\section*{The Andersen piston and conservation of total momentum}

The Andersen piston samples the isoenthalpic--isobaric (NPH) ensemble up to relative terms of order $1/N$, provided the trajectory covers its whole energy surface uniformly. A periodic simulation conserves total momentum and so violates this assumption, which shifts the mean volume and the temperature.

\subsection*{Where the assumption enters}

Take $N$ rigid linear molecules of mass $m$, with $f=5N$ momenta ($f=3N$ for point particles), in a periodic cube of volume $V$. Centres and their momenta are scaled as $\mathbf r_i=V^{1/3}\mathbf s_i$ and $\mathbf p_i=V^{-1/3}\boldsymbol\pi_i$; the orientations $\omega$ are unscaled. With piston mass $W$, piston momentum $p_V$, set pressure $P$ and potential energy $U$, the dynamics conserves
\begin{equation}
H_0=H+PV+\frac{p_V^2}{2W},\qquad
H=\sum_i\frac{\boldsymbol\pi_i^2}{2mV^{2/3}}+K_{\rm rot}+U .
\end{equation}
The assumption enters when we take the phase-space density to be $\delta(H_0-H-PV-p_V^2/2W)$ with no further constraint. The scaling has unit Jacobian, so integrating out $p_V$ leaves the weight $(H_0-H-PV)^{-1/2}\,dV\,dr\,dp$, where $r,p$ include the rotational variables. Integrating out the $f$ molecular momenta gives, with respect to $dV\,ds\,d\omega$,
\begin{equation}
\rho_{\rm full}\propto V^N\mathcal K^{(f+1)/2-1},\qquad \mathcal K=H_0-U-PV>0 .
\label{eq:full}
\end{equation}
The $f+1$ momenta share the kinetic energy $\mathcal K$ equally on average. Defining $k_BT=2\langle\mathcal K\rangle/(f+1)$, the mean enthalpy is $\langle H+PV\rangle=H_0-k_BT/2$.

For large $N$ in a single phase, $V$ is distributed as $\exp[S(H_0-PV,V)/k_B]$, where $S(E,V)$ is the fluid's entropy. At the peak the line $E=H_0-PV$ touches an isentrope, and the exponent has second derivative $-1/(k_BTV\kappa_S)$, with $\kappa_S$ the adiabatic compressibility. To leading order, therefore, $\mathrm{var}(V)=k_BT\langle V\rangle\kappa_S$.

\subsection*{Dropping the assumption}

Without external fields $U$ is translation invariant, so $\boldsymbol\Pi=\sum_i\boldsymbol\pi_i$ is conserved. We start from $\boldsymbol\Pi=0$ and assume uniform coverage of the remaining surface. Fixing the scaled centre of mass contributes a constant factor. The momentum constraint contributes
\begin{equation}
\delta^3(\boldsymbol\Pi)=V^{-1}\,\delta^3\Big(\sum_i\mathbf p_i\Big),
\end{equation}
which removes one power of $V$ and three momenta:
\begin{equation}
\rho_\Pi\propto V^{N-1}\mathcal K^{(f-2)/2-1},\qquad k_BT=\frac{2\langle\mathcal K\rangle}{f-2}.
\label{eq:pi}
\end{equation}
The piston still holds $k_BT/2$. The extensive exponent of the volume distribution gains a term of order one, so the variance formula survives at leading order.

\subsection*{The first correction}

Both weights have the form $V^M\mathcal K^{n-1}$ with $k_BT=\langle\mathcal K\rangle/n$. Define $Z=\int V^M\mathcal K^n\,dV\,ds\,d\omega$. Differentiating under the integral gives
\begin{equation}
\frac{\partial\ln Z}{\partial H_0}=\frac1{k_BT},\qquad
\frac{\partial\ln Z}{\partial P}=-\frac{\langle V\rangle}{k_BT}.
\end{equation}
Hence $G(T,P)=H_0-k_BT\ln Z$ acts as a Gibbs energy: $\langle V\rangle=\partial G/\partial P$ and $H_0=-T^2\,\partial(G/T)/\partial T$.

Let $\Delta$ denote the value for $\rho_\Pi$ minus that for $\rho_{\rm full}$ at equal $P$. The ratio $Z_\Pi/Z_{\rm full}$ is an average of $V^{-1}\mathcal K^{-3/2}$. Since $V$ and $\mathcal K$ have relative variances of order $1/N$, we replace them by their means, writing $V$ for $\langle V\rangle$ from here on. Because $G$ is stationary in $H_0$, to first order
\begin{equation}
\Delta G=-k_BT\,\Delta\ln Z=k_BT\left[\ln\big(VT^{3/2}\big)+\text{const}\right].
\end{equation}
Differentiation gives the shifts at equal temperature,
\begin{equation}
\Delta V\big|_T=-k_BT\kappa_T,\qquad
\Delta H_0\big|_T=-k_BT\left(\alpha T+\tfrac32\right),
\label{eq:T}
\end{equation}
where $\kappa_T$ is the isothermal compressibility and $\alpha$ the volume expansion coefficient. The volume responds as if the pressure were higher by $k_BT/V$. For an ideal gas the integrals are beta functions and give $PV=(M+1)k_BT$ and $H_0=(M+1+n)k_BT$, which reproduce Eq.~\eqref{eq:T} at any $N$.

To compare at equal $H_0$, we restore the missing enthalpy through the heat capacity $C_P$ and use $\kappa_T-\kappa_S=TV\alpha^2/C_P$:
\begin{equation}
\Delta T\big|_{H_0}=\frac{k_BT}{C_P}\left(\alpha T+\tfrac32\right),\qquad
\Delta V\big|_{H_0}=-k_BT\kappa_S+\frac{3k_BTV\alpha}{2C_P}.
\label{eq:H}
\end{equation}

\subsection*{Size for a model of supercritical carbon dioxide}

Take $N=1000$ molecules at 320~K and 100~bar. We represent the fluid by van der Waals rotors with assumed critical constants $T_c=300$~K and $P_c=75$~bar; all numbers below belong to this model. It has $U=-aN^2/V$, and excluded volume turns $V^N\int ds\,d\omega$ into a constant times $(V-Nb)^N$, with $a=27(k_BT_c)^2/(64P_c)$ and $b=k_BT_c/(8P_c)$. With $v=V/N$, its bulk properties follow from
\begin{equation}
P=\frac{k_BT}{v-b}-\frac a{v^2},\qquad
\frac1{\kappa_T}=\frac{k_BTv}{(v-b)^2}-\frac{2a}{v^2},\qquad
\alpha=\frac{k_B\kappa_T}{v-b},
\end{equation}
together with $C_P=\tfrac52Nk_B+TV\alpha^2/\kappa_T$. These give $v=0.181$~nm$^3$, $\kappa_T=0.206$~MPa$^{-1}$, $\kappa_S=0.0330$~MPa$^{-1}$, $\alpha T=8.11$ and $C_P=15.6\,Nk_B$.

The table compares Eqs.~\eqref{eq:T} and \eqref{eq:H} with quadrature of the weights \eqref{eq:full} and \eqref{eq:pi} over $V$. For the equal-$T$ rows, $H_0$ is tuned separately for each weight; for the last row it is the bulk enthalpy.

\begin{center}
\begin{tabular}{lcc}
Shift & First order & Quadrature \\
\hline
$\Delta V/V$ at equal $T$ (\%) & $-0.502$ & $-0.508$ \\
$\Delta H_0/k_BT$ at equal $T$ & $-9.61$ & $-9.62$ \\
$\Delta T$ at equal $H_0$ (K) & $0.197$ & $0.197$
\end{tabular}
\end{center}

At the bulk enthalpy, quadrature gives $\mathrm{var}(V)$ as $1.002$ times the bulk value of $k_BTV\kappa_S$ for $\rho_{\rm full}$, and $1.002$ times for $\rho_\Pi$. The two terms of $\Delta V|_{H_0}$ are $-0.0804$\,\% and $+0.0780$\,\% of $V$. They nearly cancel, so a comparison of volumes at equal $H_0$ hides the effect at this state point.

At equal temperature the relative volume shift is $5.02$ times the ideal-gas value $-1/N$, and its magnitude falls to 0.1\,\% at $N\approx5000$. Lowering the set pressure by $k_BT/V$, which is $0.244$~bar for 1000 molecules, cancels it to first order.

The first-order volume shifts of Eqs.~\eqref{eq:T} and \eqref{eq:H} depend on the state point through the response functions, and the figure follows them against the set pressure for the model fluid with $N=1000$ at 320~K. At equal temperature the relative shift $-k_BT\kappa_T/V$ is largest in magnitude a little below 100~bar, where the fluid is highly compressible, and it becomes smaller than the ideal-gas value in the dense fluid. At equal $H_0$ the shift stays small over the whole range and changes sign close to the state point of the table.

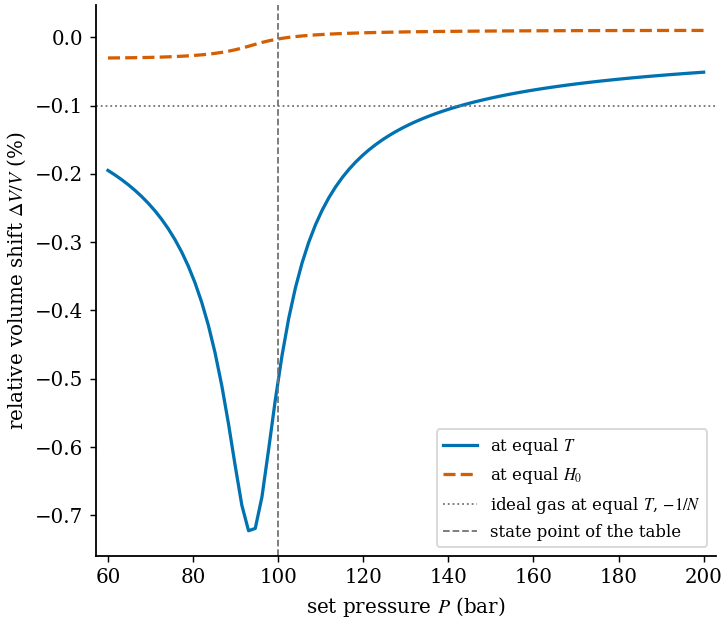

